\section*{Solution key: repair yield of a resistive array with clustered defects}

\textbf{Premises.} A model HfO$_2$ resistive array has on average $m=10$ defects in its main array, clustering parameter $a=0.5$ and $s=16$ interchangeable spare lines. The spare lines together carry an assumed mean of $m_S=0.6$ defects, and the unrepairable peripheral circuits an assumed mean of $m_P=0.5$.

One random factor $X$ scales the defect density of the whole die. It has mean 1 and density
\begin{equation}
f(x)=\frac{a^a x^{a-1}e^{-ax}}{\Gamma(a)},\qquad x>0 .
\label{eq:mix}
\end{equation}
Given $X=x$, the defect counts $K$ (main array), $B$ (spares) and $C$ (periphery) are independent Poisson variables with means $mx$, $m_Sx$ and $m_Px$. Each main-array defect needs one working spare. Each spare defect disables a different spare, and a die with $B>s$ is rejected. Any peripheral defect kills the die.

\subsection*{Wrong attempt (this answer is incorrect)}

Averaging the Poisson law of $K$ over $f$ gives a negative-binomial law. There are $s$ spares, so the die works if $K\le s$:
\begin{equation}
Y_{\text{wrong}}=P(K\le s)=\sum_{k=0}^{s}\frac{\Gamma(a+k)}{k!\,\Gamma(a)}\left(\frac{m}{a}\right)^{k}\left(1+\frac{m}{a}\right)^{-a-k}=0.799.
\label{eq:wrong}
\end{equation}

\subsection*{Symptom}

Every working die has $C=0$, so the yield cannot exceed
\begin{equation}
P(C=0)=\int_0^\infty f(x)\,e^{-m_Px}\,dx=\left(1+\frac{m_P}{a}\right)^{-a}=0.707.
\label{eq:ceiling}
\end{equation}
The attempted answer lies above this bound.

\subsection*{Faulty line}

The fault is the statement ``the die works if $K\le s$''. The sum in (\ref{eq:wrong}) is the correct value of $P(K\le s)$, but that event ignores faults in the spares and in the periphery. With $B$ spares disabled, $s-B$ remain, so the die works when
\begin{equation}
K+B\le s\quad\text{and}\quad C=0 .
\label{eq:event}
\end{equation}

\subsection*{Mended derivation}

Given $X=x$, the sum $K+B$ is Poisson with mean $Mx$, where $M=m+m_S$. Since $C$ is independent of it at fixed $x$,
\begin{equation}
P(K+B=k,\;C=0\mid x)=\frac{(Mx)^k}{k!}\,e^{-(M+m_P)x}.
\end{equation}
The average over $f$ needs the integral
\begin{equation}
\int_0^\infty f(x)\,x^k e^{-\lambda x}\,dx=\frac{\Gamma(a+k)}{\Gamma(a)\,a^k}\left(1+\frac{\lambda}{a}\right)^{-a-k}.
\end{equation}
Setting $\lambda=M+m_P$ and summing over $k\le s$ gives
\begin{equation}
Y=\sum_{k=0}^{s}\frac{\Gamma(a+k)}{k!\,\Gamma(a)}\left(\frac{M}{a}\right)^{k}\left(1+\frac{M+m_P}{a}\right)^{-a-k}=0.649.
\label{eq:right}
\end{equation}
This respects the bound (\ref{eq:ceiling}). For $m_S=m_P=0$ it reduces to the sum in (\ref{eq:wrong}), which therefore holds for perfect spares and a perfect periphery. As $a\to\infty$ at fixed means, (\ref{eq:right}) becomes the Poisson result
\begin{equation}
Y\to e^{-(M+m_P)}\sum_{k=0}^{s}\frac{M^k}{k!}.
\end{equation}

\subsection*{Size of the error}

The wrong attempt overstates the yield by $Y_{\text{wrong}}-Y=0.150$, which is 23.1\,\% of the mended value. Restoring the peripheral faults first lowers the yield by 0.144; adding the spare faults then lowers it by a further 0.00585. These figures belong to the model with the assumed $m_S$ and $m_P$.

The wrong yield lies above the mended one over the whole plotted range of $m$, but it breaks the bound $P(C=0)$ only at the smaller values; at larger $m$ the symptom disappears while the error remains. Both yields are plotted against the mean number of main-array defects, with $a=0.5$, $s=16$, $m_S=0.6$ and $m_P=0.5$ held fixed.

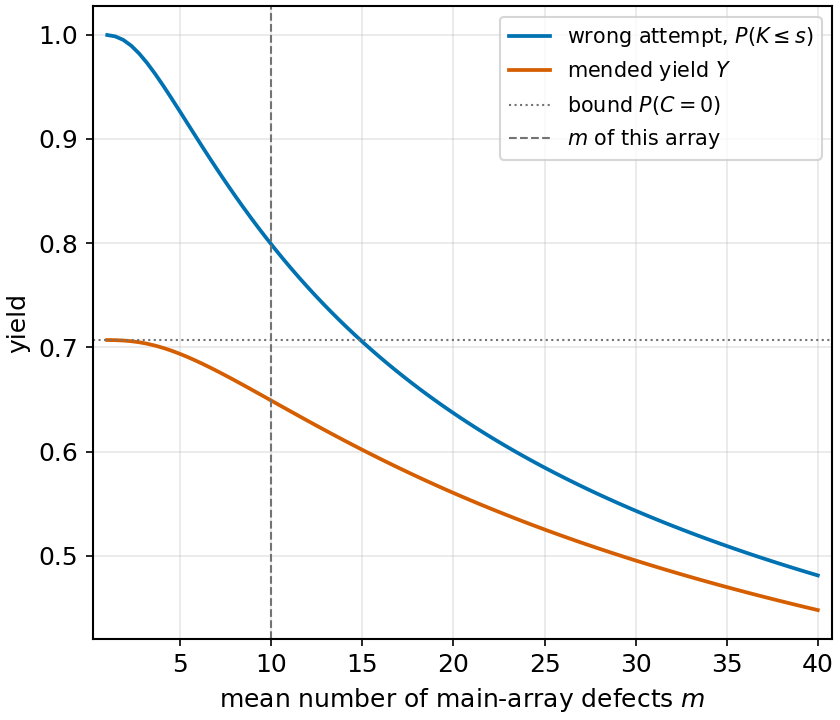

